Dear colleague,

Eight readings of a recovering threshold voltage determine two parameters of a SiC MOSFET gate stack: the strength $K$ of its recoverable trapping and a constant part $P$ that stays through the whole record. The readings below are made up for this exercise and rounded to whole millivolts, as your instrument would deliver them. They belong to an n-channel device after a positive gate stress of duration $t_s=1000$ s, and the first is taken 1 ms after the stress ends.

The shift $y_i$ is the threshold voltage at recovery time $t_i$ minus the threshold voltage before stress. Trapped electrons make it positive. Recovery time starts at the end of the stress, and $\ln$ is the natural logarithm.

\begin{center}
\begin{tabular}{ccc}
$i$ & $t_i$ (s) & $y_i$ (mV)\\
\hline
1 & 0.001 & 203\\
2 & 0.01 & 173\\
3 & 0.1 & 146\\
4 & 1 & 117\\
5 & 10 & 87\\
6 & 100 & 61\\
7 & 1000 & 39\\
8 & 10000 & 33
\end{tabular}
\end{center}

Three voltage and timing errors come with the data, all independent of each other and of mean zero. Each reading after stress has its own error $\varepsilon_i$ with standard deviation $\sigma=1$ mV, rounding included. The single reading before stress adds a common error $\eta$ to all eight shifts, with standard deviation $\sigma_\eta=1$ mV. The zero of the recovery clock is uncertain: the time that has really elapsed is $t_i+\delta$, where $\delta$ has standard deviation $\sigma_\delta=0.05$ ms. The oxide thickness is $d=50$ nm with a standard error of 1 nm, independent of the rest.

The problem is to find $K$ and $P$ with their standard errors, and from $K$ the density of the traps that recover.

\textbf{The recovery law.} Let each trap respond linearly, with one time constant $\tau$ that serves both for capture at the stress bias and for emission at the recovery bias. Its occupancy $f$ then obeys
\begin{equation}
\frac{df}{dt}=\frac{1-f}{\tau}\quad\text{(stress)},\qquad
\frac{df}{dt}=-\frac{f}{\tau}\quad\text{(recovery)}.
\end{equation}
The traps start empty. After stress for $t_s$ and recovery for $t_r$ the solution is
\begin{equation}
f=\left(1-e^{-t_s/\tau}\right)e^{-t_r/\tau}
= e^{-t_r/\tau}-e^{-(t_s+t_r)/\tau}.
\end{equation}

Let there be $n$ traps per unit area and per unit interval of $\ln\tau$, with $n$ constant, all at the interface between SiC and oxide. One trapped electron per unit area shifts the threshold by $qd/(\epsilon_0\epsilon_r)$, where $q$ is the elementary charge and $\epsilon_r$ the relative permittivity of the oxide. The recoverable shift is therefore
\begin{equation}
\Delta V=K\int_0^\infty\frac{d\tau}{\tau}
\left[e^{-t_r/\tau}-e^{-(t_s+t_r)/\tau}\right],
\qquad K=\frac{q\,n\,d}{\epsilon_0\epsilon_r}.
\end{equation}
The bracket equals $\int_{t_r}^{t_r+t_s}e^{-v/\tau}\,dv/\tau$. The integrand is positive, so the order of integration may be exchanged. Since $e^{-v/\tau}/\tau^2$ is the derivative of $e^{-v/\tau}/v$ with respect to $\tau$, the inner integral over $\tau$ is $1/v$, and
\begin{equation}
\Delta V=K\int_{t_r}^{t_r+t_s}\frac{dv}{v}
=K\ln\!\left(1+\frac{t_s}{t_r}\right).
\end{equation}

The slope on a logarithmic time axis follows by differentiation:
\begin{equation}
-\frac{d\,\Delta V}{d\ln t_r}=K\,\frac{t_s}{t_s+t_r}.
\end{equation}
It falls to $K/2$ at $t_r=t_s$, so your data lie on a curve when plotted against $\ln t_r$. Plotted against $x=\ln(1+t_s/t_r)$ they lie on a straight line with slope $K$ and intercept $P$.

\textbf{A distribution with ends.} Now let the uniform distribution run from $\tau_1$ to $\tau_2$ instead of from zero to infinity. The slow traps that are missing would have had $f\le t_s/\tau$, because $1-e^{-z}\le z$ for $z\geq 0$. The fast ones would have had $f\le e^{-t_r/\tau}$. Integrating both bounds over $d\tau/\tau$ shows that the law overestimates the shift by at most $K\beta$, with
\begin{equation}
\beta=\frac{t_s}{\tau_2}+\frac{\tau_1}{t_r}\,e^{-t_r/\tau_1}.
\end{equation}
The second term uses $\int_z^\infty e^{-u}\,du/u\le e^{-z}/z$. It decreases as $t_r$ grows, so the first reading gives the largest $\beta$ of the record. For the assumed limits $\tau_1=0.1$ ms and $\tau_2=1000000$ s this is $\beta=0.00100$.

\textbf{Estimating the two parameters.} With $x_i=\ln(1+t_s/t_i)$ the model for the readings is
\begin{equation}
y_i=P+Kx_i+e_i ,
\end{equation}
where $e_i$ collects all errors. Let $\bar x$ and $\bar y$ be the means over the $N=8$ readings, and let $S=\sum_i(x_i-\bar x)^2$. Setting the derivatives of $\sum_i(y_i-P-Kx_i)^2$ with respect to $P$ and $K$ to zero gives
\begin{equation}
\hat K=\sum_i a_i y_i,\quad a_i=\frac{x_i-\bar x}{S};\qquad
\hat P=\sum_i b_i y_i,\quad b_i=\frac1N-\bar x\,a_i .
\end{equation}
The second expression is $\bar y-\hat K\bar x$ written out. Your data give $\bar x=6.156$, $S=180.3$ and
\begin{equation}
\hat K=12.42\ \mathrm{mV},\qquad
\hat P=30.9\ \mathrm{mV}.
\end{equation}

A check by hand uses the first and last readings alone: $(y_1-y_8)/(x_1-x_8)=12.39$ mV. Its standard error from the reading errors is $\sqrt2\,\sigma/(x_1-x_8)=0.10$ mV, so it agrees with $\hat K$ within that error.

The abscissas and the residuals $r_i=y_i-\hat P-\hat Kx_i$ are:

\begin{center}
\begin{tabular}{ccc}
$i$ & $x_i$ & $r_i$ (mV)\\
\hline
1 & 13.816 & $0.5$\\
2 & 11.513 & $-0.9$\\
3 & 9.210 & $0.7$\\
4 & 6.909 & $0.3$\\
5 & 4.615 & $-1.2$\\
6 & 2.398 & $0.3$\\
7 & 0.693 & $-0.5$\\
8 & 0.095 & $0.9$
\end{tabular}
\end{center}

If the reading errors are Gaussian and $\delta=0$, the sum $\sum_i r_i^2/\sigma^2$ follows a $\chi^2$ distribution with $N-2=6$ degrees of freedom, whose mean is 6 and whose standard deviation is $\sqrt{12}$. The common error $\eta$ drops out of the residuals, since $\hat P$ absorbs it. The data give 4.3, which lies within one standard deviation of the mean. The scatter is thus compatible with the straight line and the stated $\sigma$.

The fitted curve bends away from a straight line in $\ln t_r$ around $t_r=t_s$ and levels off towards $\hat P$, as your last readings do. It shows $\hat P+\hat K\ln(1+t_s/t_r)$ against recovery time, with $t_s=1000$ s, $\hat K=12.42$ mV and $\hat P=30.9$ mV held fixed. The straight line is its limit for $t_r\ll t_s$, $\hat P+\hat K\ln(t_s/t_r)$, which misses the last two readings.

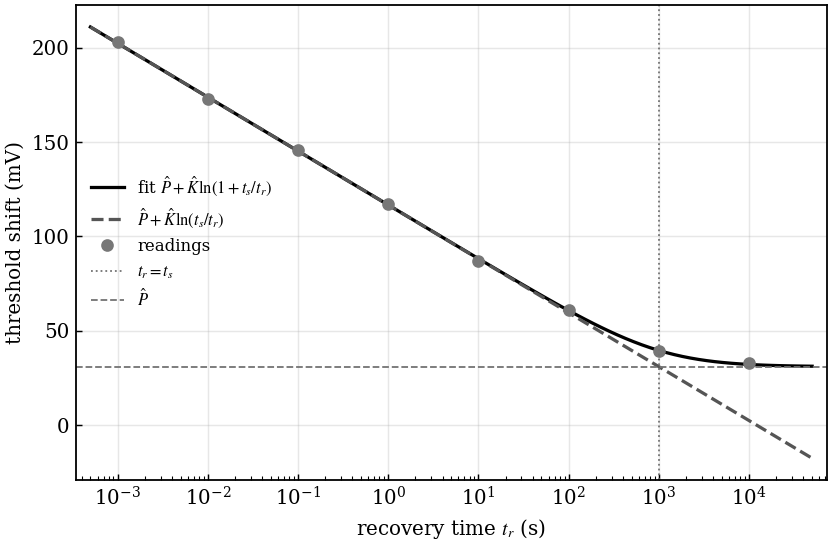

\textbf{How the errors carry through.} The weights satisfy
\begin{equation}
\sum_i a_i=0,\quad \sum_i a_ix_i=1,\quad
\sum_i b_i=1,\quad \sum_i b_ix_i=0,
\end{equation}
and their squares add up to
\begin{equation}
\sum_i a_i^2=\frac1S,\qquad \sum_i b_i^2=\frac1N+\frac{\bar x^2}{S}.
\end{equation}
A clock error changes the abscissa that belongs to a reading. To first order in $\delta$ the change is $x_i'\delta$, with
\begin{equation}
x_i'=\frac{dx_i}{dt_i}=-\frac{t_s}{t_i(t_i+t_s)} .
\end{equation}
The total error of a reading is then $e_i=\varepsilon_i+\eta+Kx_i'\delta$. Inserting it in the estimates and using the sums of the weights gives
\begin{align}
\hat K-K&=\sum_i a_i\varepsilon_i+K\delta\sum_i a_ix_i',\\
\hat P-P&=\sum_i b_i\varepsilon_i+\eta+K\delta\sum_i b_ix_i' .
\end{align}
The reference error $\eta$ has vanished from $\hat K$ and enters $\hat P$ in full. Because the errors are independent, the variances are
\begin{align}
\sigma_K^2&=\frac{\sigma^2}{S}
+\Big(K\sigma_\delta\sum_i a_ix_i'\Big)^2,\\
\sigma_P^2&=\sigma^2\Big(\frac1N+\frac{\bar x^2}{S}\Big)
+\sigma_\eta^2+\Big(K\sigma_\delta\sum_i b_ix_i'\Big)^2 .
\end{align}

I evaluate these with $\hat K$ in place of $K$. The square roots of the separate terms, in mV, are:

\begin{center}
\begin{tabular}{lcc}
source & in $\hat K$ & in $\hat P$\\
\hline
readings after stress & 0.074 & 0.579\\
reading before stress & 0 & 1\\
clock zero & 0.028 & 0.088
\end{tabular}
\end{center}

The readings after stress contribute most to the error of $\hat K$, and the reading before stress contributes most to that of $\hat P$. Of the sum $\sum_i a_ix_i'$, a fraction 0.93 comes from the first reading, so the clock acts on $\hat K$ mainly through the point at 1 ms.

The finite distribution adds a bias. It changes each reading by an amount between $-K\beta$ and zero. By the Cauchy--Schwarz inequality the resulting change of $\hat K$ is at most $K\beta\sqrt{N/S}$, and that of $\hat P$ at most $K\beta\sqrt{N(1/N+\bar x^2/S)}$. In both cases this is $\sqrt N K\beta/\sigma=0.035$ times the standard error due to the readings after stress. For the assumed limits I therefore leave it out of the totals.

\textbf{The answer.} Adding the variances gives
\begin{equation}
K=(12.42\pm0.08)\ \mathrm{mV},\qquad
P=(30.9\pm1.2)\ \mathrm{mV}.
\end{equation}
The constant part lies 27 standard errors above zero, so within this model the data require it.

To turn $K$ into a trap density I take an assumed relative permittivity $\epsilon_r=3.9$ for the oxide, without an error of its own. Then
\begin{equation}
n=\frac{\epsilon_0\epsilon_rK}{qd}
=(53.5\pm1.1)\ \mu\mathrm{m}^{-2}
\end{equation}
per unit of $\ln\tau$. The relative variance of $n$ is the sum of those of $K$ and $d$, because $n$ is proportional to $K/d$ and the two errors are independent. The thickness contributes the larger share. This density is a result for the model stack with its assumed permittivity and with all recoverable charge at the interface.

\textbf{What this means for your next run.} At 1 ms the recoverable part of the shift is $Kx_1=(171.5\pm1.1)$ mV. If your first reading came at 1 s instead, the shift would already have dropped by
\begin{equation}
K(x_1-x_4)=(85.8\pm0.6)\ \mathrm{mV}.
\end{equation}
Recovery for as long as the stress lasted still leaves $K\ln2=8.6$ mV of the recoverable part.

The error of $P$ can be reduced before the stress begins. The mean of $m$ independent reference readings has the variance $\sigma_\eta^2/m$, which replaces $\sigma_\eta^2$ in $\sigma_P^2$. With $m=4$ the standard error of $P$ falls from 1.16 mV to 0.77 mV, while that of $K$ stays as it is.